Dear colleague,

Your tip sits over a Mn atom on CuN at 0.5 K, and a spin excitation gives a peak in $d^2I/dV^2$. Which way does this signal respond, and by how much, if you warm the junction, warm the tip alone, modulate the bias, raise the field, or exchange the atom for a band of magnons? I first derive the line shape for a model junction, then answer each question by reasoning and by calculation.

**Premises.** Tip and sample are normal metals without spin polarisation. Their densities of states and the tunnelling matrix elements are independent of energy and bias. Rates follow from the golden rule, and the spin returns to equilibrium at the sample temperature between tunnelling events. The elementary charge is $e>0$. A positive bias $V$ raises the Fermi level of the tip by $eV$ and drives a positive current.

**The line shape.** Let $f_t$ and $f_s$ be the Fermi functions at the tip and sample temperatures $T_t$ and $T_s$, each with its Fermi level at zero. An electron that leaves the tip and gives up an energy $\varepsilon$ has the phase space $F(eV-\varepsilon)$, where

$$F(y)=\int_{-\infty}^{\infty} f_t(E-y)\,[1-f_s(E)]\,dE .$$

Because $f(-E)=1-f(E)$, the same function serves for the opposite direction. Take two spin levels $a$ and $b$, with $b$ higher by $\varepsilon$, populations $p_a$ and $p_b$, and a coupling $G_{ab}$ expressed as a conductance. Excitation and de-excitation in both directions give

$$I_{ab}=\frac{G_{ab}}{e}\Big\{p_a\big[F(eV-\varepsilon)-F(-eV-\varepsilon)\big]+p_b\big[F(eV+\varepsilon)-F(-eV+\varepsilon)\big]\Big\}. \tag{1}$$

The second derivative of $F$ is a convolution of the two Fermi edges $\phi=-df/dE$:

$$W(y)=F''(y)=\int_{-\infty}^{\infty}\phi_t(E)\,\phi_s(E+y)\,dE,\qquad \phi(E)=\frac{1}{4k_BT\cosh^2(E/2k_BT)}. \tag{2}$$

Each $\phi$ is even and single-peaked, with unit area and variance $\pi^2(k_BT)^2/3$ at its own temperature. Hence $W$ is even and single-peaked, with unit area and variance

$$\sigma^2=\frac{\pi^2k_B^2}{3}\,(T_t^2+T_s^2). \tag{3}$$

Differentiating (1) twice, using the evenness of $W$ and summing over pairs of levels gives

$$\frac{d^2I}{dV^2}=e\int_0^\infty\rho(\varepsilon)\,\big[W(eV-\varepsilon)-W(eV+\varepsilon)\big]\,d\varepsilon, \tag{4}$$

where $\rho(\varepsilon)=\sum G_{ab}\,(p_a-p_b)\,\delta(\varepsilon-\varepsilon_{ab})$ and $\varepsilon_{ab}$ is the spacing of a pair. Elastic channels drop out, since the bracket vanishes at $\varepsilon=0$.

At zero temperature $W$ becomes a delta function and the spin is in its ground state. If all its excitations have the same coupling $G_1$, then $\rho=G_1N$, with $N(\varepsilon)$ the number of excitations per unit energy, and

$$\frac{d^2I}{dV^2}=e\,G_1\,\mathrm{sgn}(V)\,N(e|V|). \tag{5}$$

The spectrum is thus the excitation density, continued as an odd function of bias.

At a common temperature $T$ the phase-space integral is $F(y)=y/(1-e^{-y/k_BT})$, so that

$$W(y)=\frac{w(y/k_BT)}{k_BT},\qquad w(x)=\frac{(x/2)\coth(x/2)-1}{2\sinh^2(x/2)}. \tag{6}$$

The maximum is $w(0)=1/6$, and $w$ falls to $1/12$ at $|x|=$ 2.72. Each of the two terms in (4) therefore has a full width at half maximum, in bias, of $\Gamma=$ 5.44 $k_BT/e$. For a sharp mode with $\varepsilon\gg k_BT$ the two terms are well separated, and $\Gamma$ is the width of the peak.

**The reference state.** I model the atom by

$$H=-KS_z^2+g\mu_BBS_z,$$

with assumed values $S=$ 2.5, $g=$ 2 and $K=$ 0.05 meV, and with a field $B=$ 5 T along the easy axis $z$. The numbers below belong to this model. For isotropic exchange with the tunnelling electron, the inelastic transitions join $m$ and $m+1$, with couplings proportional to $S(S+1)-m(m+1)$. The ground state is $m=-S$, and its excitation costs

$$\varepsilon_0=g\mu_BB+(2S-1)K. \tag{7}$$

The peak lies at 0.779 mV and is 0.234 mV wide. Its area is proportional to $P=p_0-p_1$, the population difference of the two lowest levels.

For $V>0$, the mirror term $W(eV+\varepsilon_0)$ is at most $6\,w(\varepsilon_0/k_BT)$ times the peak height. The transitions between excited levels add at most their summed weight in $\rho$, relative to that of the main line. Together these bounds come to a fraction 1.4 × 10⁻⁶ of the height at 0.5 K and 0.0052 at 1 K. For the four changes that concern the atom I keep the main line alone.

**1. You warm the whole junction to 1 K.** Temperature sets the energy scale of $W$ and does not enter (7). The peak should stay in place and double in width. Its height should fall to slightly less than half, because the area is spread twice as wide and the upper level gains population.

By (6) the height is proportional to $P/T$. The width becomes 0.469 mV, and the Boltzmann populations of the six levels reduce $P$ by a fraction 2.4 × 10⁻⁴. The height is multiplied by 0.4999.

**2. You warm the tip alone to 1 K.** The sample and the spin stay at 0.5 K, so position and area are unchanged. One of the two Fermi edges broadens, and the width should grow by a factor between one and two. If the line kept its shape, (3) would give the factor 1.58.

Evaluating the convolution (2) with the two temperatures gives a full width of 0.361 mV, a factor of 1.54. The height is multiplied by 0.644. If you converted this width to a temperature with the common-temperature formula, you would obtain 0.771 K, between the temperatures of the two electrodes.

**3. You modulate the bias with amplitude $V_m=$ 0.2 mV.** Both electrodes are again at 0.5 K. The bias is $V+V_m\cos\theta$, with the phase $\theta$ advancing slowly enough for the current to follow its static curve. A symmetric sweep averages over neighbouring voltages, so it should widen and lower the peak without moving it.

Two integrations by parts turn the second-harmonic amplitude into

$$I_2=\frac{2}{\pi}\int_0^\pi I(V+V_m\cos\theta)\cos2\theta\,d\theta=\frac{2V_m^2}{3\pi}\int_0^\pi I''(V+V_m\cos\theta)\sin^4\theta\,d\theta, \tag{8}$$

where $I''=d^2I/dV^2$. The normalised signal $4I_2/V_m^2$ is therefore an average of $I''$ with weight $8\sin^4\theta/3\pi$. This average adds $(eV_m)^2/6$ to the variance (3), which at fixed shape would widen the line by a factor of 1.24.

Evaluating (8) gives a full width of 0.321 mV, a factor of 1.37. This exceeds the estimate, so the modulation changes the shape as well. The normalised height is 0.756 times its value for vanishing modulation.

**4. You raise the field to 7 T.** The excitation raises $m$ by one and so costs more Zeeman energy, while $W$ does not contain the field. The peak should move outward at constant width.

Equation (7) gives a slope $g\mu_B/e=$ 0.116 mV/T. The peak moves by 0.232 mV to 1.01 mV, a shift of about one linewidth. The larger gap empties the upper level further, which raises $P$, and with it the height, by a fraction 2.8 × 10⁻⁸.

Compared with the reference peak at 0.5 K and 5 T, warming or modulation gives a lower and wider line at the same bias, whereas the field of 7 T moves the line outward with its shape intact. The figure shows the main line in units of the reference height, with one change made at a time; for the modulation of amplitude 0.2 mV it shows $4I_2/V_m^2$. Warming the whole junction to 1 K flattens the peak most, followed by warming the tip alone to that temperature, and then by the modulation.

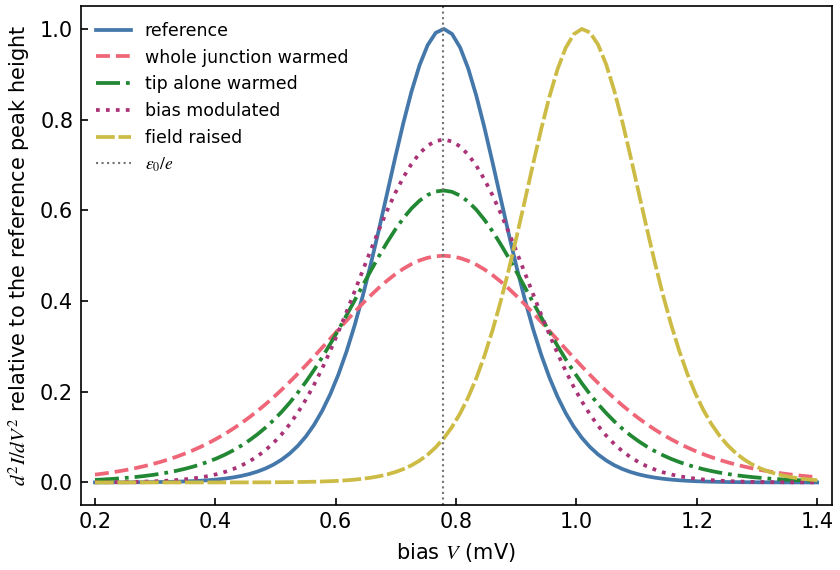

**5. You exchange the atom for magnons, and then double their stiffness.** Take a model magnetic tunnel junction with two identical ferromagnetic electrodes, magnetised in parallel, with constant majority and minority densities of states. A spin flip in either direction of tunnelling involves the product of one majority and one minority density, so (1) still holds with a single coupling.

Assume harmonic magnons in equilibrium in a three-dimensional volume $\Omega$, with energy $\varepsilon=\Delta+Ak^2$ at wave number $k$, gap $\Delta$, stiffness $A$ and the same coupling $G_1$ for each mode. A larger stiffness means a smaller $k$ at a given energy. Since $k\propto A^{-1/2}$ and the number of modes grows as $k^3$, the signal should fall as $A^{-3/2}$.

There are $\Omega k^3/6\pi^2$ modes below $\varepsilon$, and differentiation gives

$$N(\varepsilon)=\frac{\Omega\,\sqrt{\varepsilon-\Delta}}{4\pi^2A^{3/2}},\qquad \varepsilon>\Delta .$$

By (5), the zero-temperature spectrum now has a square-root onset at $e|V|=\Delta$ in place of a peak. The transition from $n$ to $n+1$ magnons in one mode has the coupling $(n+1)G_1$, and

$$\sum_{n=0}^{\infty}(n+1)(p_n-p_{n+1})=\sum_{n=0}^{\infty}p_n=1 .$$

Thus $\rho=G_1N$ holds at finite temperature too, and temperature enters (4) through $W$ alone. Doubling $A$ at fixed $\Delta$, $\Omega$ and $G_1$ multiplies your signal by 0.354 at every bias and temperature, and leaves its shape unchanged.